**Limits and scaling of a polyatomic chain: a model MoS₂ stack**

**1. Set up the chain**

Masses M₁…M_s (s ≥ 2) repeat with period L and move along the chain. A harmonic spring K_i joins mass i to mass i+1, and K₀ = K_s. Bloch's condition is u_(i+s) = e^(iθ) u_i with θ = kL, where −π ≤ θ ≤ π. The squared frequencies are the eigenvalues of D = M⁻¹Φ, with M the diagonal mass matrix and Φ the spring matrix.

*Predict: which part of D can depend on k?*

The diagonal elements are (K_(i−1) + K_i)/M_i. Neighbours are different sites of the cell, so the phase enters off the diagonal. Hence

Σ_j ω_j² = Σ_i (K_(i−1) + K_i)/M_i ≡ T, independent of k.

For the determinant, write the spring stretches as Bu, with B = R − 1 and R the shift to the next mass. Then Φ = B† diag(K_i) B. Since R^s = e^(iθ), the eigenvalues of R are the s roots of e^(iθ), and |det B|² = |1 − e^(iθ)|² = 4 sin²(θ/2). Therefore

Π_j ω_j² = qP, with q = 4 sin²(θ/2) and P = Π_i (K_i/M_i).

**2. Find the sound speed**

*Predict: do compliances or stiffnesses add?*

For small k the acoustic displacements in a cell agree to leading order, and so do the spring forces f. Let M_t = Σ M_i and Γ = Σ 1/K_i. Adding stretches, then adding equations of motion, gives

(e^(iθ) − 1)u ≈ fΓ and −ω²M_t u ≈ f(1 − e^(−iθ)).

Eliminating f gives ω² ≈ q/(M_tΓ), so

c² = L²/(M_tΓ).

Compliances add, and the order of masses and springs drops out.

**3. Count the dimensionless groups**

Now take a model stack of MoS₂ layers. Each cell holds rigid planes S, Mo, S with masses m, M, m per formula unit. Springs K, K act inside a layer and G between layers. The inputs are m = 32.06 amu and M = 95.95 amu, with assumed values K = 300 N/m, G = 8 N/m and L = 0.6 nm.

*Predict: how many groups govern ω?*

The seven quantities ω, m, M, K, G, L, k contain three dimensions, leaving four groups: ω√(m/K), g = G/K, M/m and θ. Multiplying all springs by λ multiplies every ω by √λ; multiplying all masses by λ divides it by √λ.

**4. Vary the springs and masses**

Here Γ = 2/K + 1/G. Expanding c gives:

- G ≪ K/2: c ≈ L√(G/M_t) (1 − g)
- G ≫ K/2: c ≈ L√(K/(2M_t)) (1 − (1/g)/4)

The leading forms cross at G = K/2, where the two compliances are equal. The model has g = 0.0267, on the soft-gap side. The leading form gives 3292 m/s, the corrected form 3204 m/s, and the full rule 3207 m/s.

The plot below shows c against G on logarithmic axes, with K = 300 N/m, the masses and L held fixed. The full rule follows the soft-gap leading form at small G and levels off at the stiff-gap one at large G. Where the two leading forms cross, the full rule lies below both by a factor √2, since the two equal compliances add.

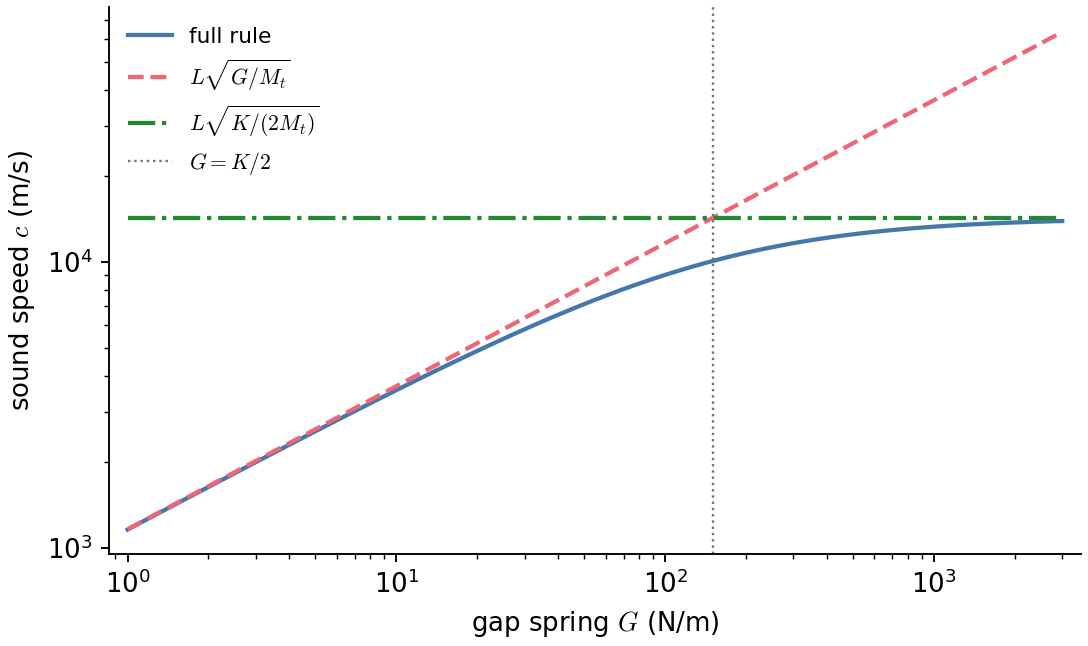

*Predict: where is the mass crossover?*

With M_t = m + M + m:

- m ≫ M/2: c ≈ L/√(2Γm) · (1 − (M/m)/4)
- m ≪ M/2: c ≈ L/√(MΓ) · (1 − m/M)

The crossover is m = M/2; the model has M/m = 2.99.

**5. Vary the wavenumber**

For three sites, a phase-dependent term in det(x − D) must go once round the ring. This uses all three rows and leaves no factor x. With x = ω²,

x³ − Tx² + Ax = qP.

Each principal minor of Φ with two rows equals K₁K₂K₃Γ, so A = PM_tΓ. Solving for small q gives x ≈ (qP/A)(1 + TPq/A²), hence

ω ≈ ck(1 − βθ²), β = 1/24 − ½TP/A².

The model gives β = 0.0377.

*Predict: what happens at θ = π?*

Let the outer planes move together by u and the centre by v. The next cell moves oppositely, so

mω²u = K(u − v) + G(u + u) and ½Mω²v = K(v − u).

Eliminating u and v,

mMx²/4 − [M(K/2 + G) + Km]x/2 + GK = 0.

The remaining mode has opposed outer planes and x = K/m. There the quadratic is negative if m ≤ M/2, so its lower root x_π is the acoustic one. For small g,

ω_π/2 ≈ √(G/M_t) [1 − g(M/M_t)²].

Near the boundary, with δ = π − θ, 4 − q ≈ δ² and

ω² ≈ x_π − Pδ²/(3x_π² − 2Tx_π + A).

The line ω = ck meets the plateau ω_π at θ = ω_πL/c, which for g → 0 tends to 2. The model gives θ = 2.03 and ω_π/(2π) = 1.73 THz.

**6. Use the trace as a check**

*Predict: as the acoustic branch rises, what must the optical branches do?*

Their summed ω² must fall by the same amount. From θ = 0 to π the fall is x_π, or 0.77 percent of T.

Now exchange the Mo plane with one S plane, keeping the springs in place. T changes by (K − G)(1/m − 1/M), while c stays the same.